# Radical-driven isotropic etching: how many atoms reach the chamber?

**Student:** My etch chamber is fed with F atoms through a tube. I want more of them at the outlet, so I plan to buy a stronger source. Why would you object?

**Lecturer:** Because atoms that meet in the gas can pair up on the way. Let us fix a model. Argon carries the atoms from a source through a tube of uniform cross-section. The gas moves as a plug, so every parcel spends the same time $t$ in the tube. Temperature and pressure are uniform, and the atoms are well mixed across the tube. They react by

$$\mathrm{F}+\mathrm{F}+\mathrm{Ar}\rightarrow\mathrm{F_2}+\mathrm{Ar}.$$

No F atoms are produced after the inlet. F and F$_2$ are treated as dilute, so argon alone sets the pressure, the flow speed and the third-body density $M$. I write $n$ for the density of F atoms, and $n_0$ for its value at the inlet.

**Student:** And the rate coefficient?

**Lecturer:** The convention matters. Here $k$ counts reaction events: there are $kn^2M$ events per unit volume and time. At fixed temperature $k$ is a constant.

## Problem 1. From events to density

**Lecturer:** Find $n$ after the transit time $t$, with recombination in the gas as the sole loss.

### Solution

**Student:** The event rate is $kn^2M$, so I would write $dn/dt=-kMn^2$.

**Lecturer:** How many F atoms disappear in one event?

**Student:** Two. So the density obeys

$$\frac{dn}{dt}=-2kMn^2 .$$

**Lecturer:** Now follow the inverse density instead of the density.

**Student:** Its derivative is

$$\frac{d}{dt}\frac1n=-\frac{1}{n^2}\frac{dn}{dt}=2kM .$$

The right side is constant, so integration from the inlet gives

$$\frac1n=\frac1{n_0}+2kMt,\qquad n=\frac{n_0}{1+2kMn_0t}.$$

**Lecturer:** Read the first form again. Every parcel gains the same inverse density, $2kMt$, whatever the source supplied. That is the fact we need.

## Problem 2. The ceiling

**Lecturer:** Show that no source strength lifts the outlet density above a fixed value. Then find the inlet density needed to reach a fraction $\theta$ of that value, with $0<\theta<1$.

### Solution

**Student:** For finite $n_0>0$ the term $1/n_0$ is positive. Hence $1/n>2kMt$, and for $t>0$

$$n<n_c,\qquad n_c=\frac{1}{2kMt}.$$

But is this more than a loose bound?

**Lecturer:** Measure the source by the dimensionless number

$$x=2kMn_0t=\frac{n_0}{n_c}.$$

Then the solution of Problem 1 becomes

$$\frac{n}{n_c}=\frac{x}{1+x}.$$

This rises with $x$ and tends to 1 as $x\to\infty$. Within the rate equation, no smaller number than $n_c$ would bound every source.

**Student:** You cannot send $n_0$ to infinity. You declared the atoms dilute.

**Lecturer:** The inequality did not need that limit; it holds for each finite $n_0$. To see how strong a source must be, set $x/(1+x)=\theta$ and solve:

$$n_0=\frac{\theta}{1-\theta}\,n_c .$$

Half the ceiling takes $n_0=n_c$. Nine tenths of it takes $n_0=9n_c$. Such a source fits the dilute model if $9n_c$ is still small compared with $M$, and we can check the ratio $n_c/M$ when we have numbers.

**Student:** So where does the additional supply go?

**Lecturer:** Into F$_2$. From the rate equation, a density $n_0$ falls to half after a time $1/(2kMn_0)$. Double the inlet density and that first halving takes half as long. The stronger source starts higher and loses its lead faster.

## Problem 3. Does wall loss open a loophole?

**Student:** My tube also loses atoms at its wall. Your formula left that out, so perhaps your ceiling is wrong for my tube.

**Lecturer:** Add a first-order wall loss with constant frequency $w>0$:

$$\frac{dn}{dt}=-wn-2kMn^2 .$$

Find the new outlet density and its ceiling.

### Solution

**Student:** With $u=1/n$, I divide by $-n^2$ and get

$$\frac{du}{dt}=wu+2kM .$$

This is linear. With $u(0)=1/n_0$,

$$u=\frac{e^{wt}}{n_0}+\frac{2kM}{w}\left(e^{wt}-1\right).$$

**Lecturer:** Invert it.

**Student:** That gives

$$n=\frac{w\,n_0e^{-wt}}{w+2kMn_0\left(1-e^{-wt}\right)} .$$

The term $e^{wt}/n_0$ in $u$ is positive. Dropping it therefore yields an upper bound on $n$:

$$n<n_{c,w},\qquad n_{c,w}=\frac{w}{2kM\left(e^{wt}-1\right)}=n_c\,\frac{wt}{e^{wt}-1}.$$

**Lecturer:** Which ceiling is lower?

**Student:** The exponential series gives $e^{wt}-1>wt$ for $wt>0$. So $n_{c,w}<n_c$. The wall makes my position worse, and the gas-phase ceiling still holds.

**Lecturer:** Right. For the next two problems set $w=0$ again, so that the pressure dependence comes from gas recombination alone.

## Problem 4. Why the pressure enters twice

**Lecturer:** Keep the argon mass flow, the temperature and the tube fixed. How does $n_c$ depend on pressure $p$?

**Student:** There is one factor $M$ in the denominator, and $M$ is proportional to $p$. Should the ceiling not scale as $p^{-1}$?

**Lecturer:** That would follow if $t$ were fixed. Work out whether it is.

### Solution

**Student:** The ideal-gas law gives $M=p/(k_BT)$. Let $\dot N$ be the number of argon atoms entering per unit time. A fixed argon mass flow fixes $\dot N$.

**Lecturer:** And the volume flow?

**Student:** It is $Q=\dot N/M$. For a tube of volume $V$, the transit time is

$$t=\frac{V}{Q}=\frac{VM}{\dot N}.$$

So it grows with pressure. Denser gas at the same mass flow moves more slowly.

**Lecturer:** Insert both results.

**Student:** Then

$$n_c=\frac{\dot N}{2kVM^2}=\frac{\dot N\,(k_BT)^2}{2kV\,p^2}\propto p^{-2}.$$

One power comes from the third bodies and one from the longer transit.

**Lecturer:** What about the number of F atoms delivered per unit time?

**Student:** I multiply the density by the volume flow. The ceiling on that rate is

$$\Phi_c=n_cQ=\frac{\dot N^2}{2kVM^3}\propto p^{-3}.$$

The third power arises because $Q$ itself falls as $p^{-1}$.

**Lecturer:** So state which quantity you mean. The exponent $-2$ belongs to density, and the exponent $-3$ to atoms per unit time.

## Problem 5. Is lower pressure better for a given source?

**Student:** Then I simply pump harder. If the ceiling rises, my outlet density rises too.

**Lecturer:** A higher ceiling does not guarantee a higher density below it. Suppose the source supplies a fixed number $\Phi_0$ of F atoms per unit time. With $\dot N$, $T$ and $V$ fixed, find the pressure that maximises the outlet density.

### Solution

**Student:** The inlet density is

$$n_0=\frac{\Phi_0}{Q}=f_0M,\qquad f_0=\frac{\Phi_0}{\dot N}.$$

So $f_0$ stays fixed, while $n_0$ falls when I reduce the pressure. I had missed that.

**Lecturer:** Express $x$ through $M$.

**Student:** Using $t=VM/\dot N$,

$$x=2kMn_0t=\frac{2kf_0V}{\dot N}M^3 .$$

The outlet density is therefore

$$n=\frac{f_0M}{1+cM^3},\qquad c=\frac{2kf_0V}{\dot N}.$$

Differentiation gives

$$\frac{dn}{dM}=f_0\,\frac{1-2cM^3}{(1+cM^3)^2}.$$

**Lecturer:** What does the sign say?

**Student:** The density rises with pressure while $x<1/2$ and falls while $x>1/2$. The maximum is at $x=1/2$. There $n=\tfrac23n_0$, which is one third of the ceiling at that pressure.

**Lecturer:** Since $x\propto p^3$, a known value $x$ at pressure $p$ locates the best pressure:

$$p^*=p\left(\frac{1}{2x}\right)^{1/3}.$$

**Student:** And the atoms delivered per unit time?

**Lecturer:** They are $\Phi=nQ=\Phi_0/(1+x)$. This falls steadily as pressure rises, so it has no such interior maximum. Your aim decides the operating point.

## Problem 6. F atoms in argon at 5 Torr

**Lecturer:** Now your tube. The pressure is 5 Torr and the temperature 300 K. The tube has radius 2 cm and length 100 cm. Argon enters at 5 × 10¹⁹ atoms per second. As the model's parameter, take an assumed recombination coefficient $k=$ 10⁻³³ cm$^6$ s$^{-1}$.

Compare sources with inlet fractions $f_0=n_0/M$ of 0.01, 0.02 and 0.04. Find the ceiling, the outlet densities, and the effect of changing pressure. Treat the tube first without wall loss.

### Solution

**Student:** First the argon density and the transit time:

- $M=p/(k_BT)=$ 1.61 × 10¹⁷ cm$^{-3}$
- $V=\pi R^2L=$ 1260 cm$^3$, with $R$ and $L$ the tube's radius and length
- $t=VM/\dot N=$ 4.04 s

The ceiling follows:

$$n_c=\frac{1}{2kMt},$$

which is 7.68 × 10¹⁴ cm$^{-3}$.

**Lecturer:** You worried about dilution. Check it.

**Student:** The ratio $n_c/M$ is 0.00477. So an inlet density several times $n_c$ is still a small part of the gas.

**Lecturer:** Good. Now the three sources.

**Student:** I use $x=n_0/n_c$ and $n=n_0/(1+x)$:

| $f_0$ | $n_0$ (cm$^{-3}$) | $x$ | $n$ (cm$^{-3}$) | $n/n_c$ |
|---|---|---|---|---|
| 0.01 | 1.61 × 10¹⁵ | 2.10 | 5.20 × 10¹⁴ | 0.677 |
| 0.02 | 3.22 × 10¹⁵ | 4.19 | 6.20 × 10¹⁴ | 0.807 |
| 0.04 | 6.44 × 10¹⁵ | 8.38 | 6.86 × 10¹⁴ | 0.893 |

From the first row to the last, the source becomes 4 times as strong. The outlet density grows by a factor of 1.32.

**Lecturer:** And if you bought a still stronger source?

**Student:** Starting from the last row, the model leaves me less than a factor of 1.12 to gain. The delivery rate has its own ceiling, $\Phi_c=n_cQ=$ 2.39 × 10¹⁷ atoms per second.

**Lecturer:** Suppose your wall removes atoms with an assumed frequency $w=$ 0.2 s$^{-1}$.

**Student:** Then $wt=$ 0.809, and Problem 3 lowers the density ceiling to 4.99 × 10¹⁴ cm$^{-3}$. Fine, the source is not my best lever. What if I halve the pressure?

**Lecturer:** Hold the argon flow, temperature and tube fixed, and return to $w=0$. The density ceiling becomes four times as high, 3.07 × 10¹⁵ cm$^{-3}$. The ceiling on atoms per second becomes eight times as high.

**Student:** But my actual density need not follow the ceiling. Let me use the middle source, with its atom supply held fixed. Problem 5 gives

$$p^*=p\left(\frac{1}{2x}\right)^{1/3},$$

which is 2.46 Torr. The outlet density there is $\tfrac23f_0M^*$, where $M^*=p^*/(k_BT)$. That is 1.06 × 10¹⁵ cm$^{-3}$, or 1.70 times its value at 5 Torr.

**Lecturer:** Compare that with doubling the middle source at 5 Torr.

**Student:** Doubling it takes me to the last row, a gain by a factor of 1.11. The pressure change gains more, and it needs no additional F atoms from the source.

The plot below shows the outlet density against pressure for the three sources, together with the ceiling, at 300 K with the argon flow, the tube and each source's atom supply held fixed and $w=0$. Each source has its own best pressure, which is lower for a stronger source. Above it the three curves close up beneath the falling ceiling, so there a stronger source gains little.

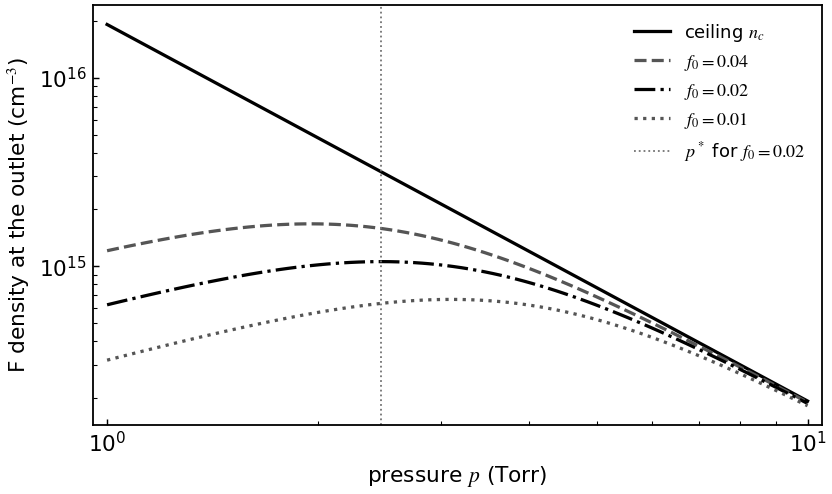

**Lecturer:** So what limits the feed to your etch chamber?

**Student:** In this model, at 5 Torr, the outlet density stays below 7.68 × 10¹⁴ cm$^{-3}$ for every source strength. To raise that ceiling in the same tube, at the same temperature and argon flow, I must lower the pressure, and the ceiling then rises as $p^{-2}$.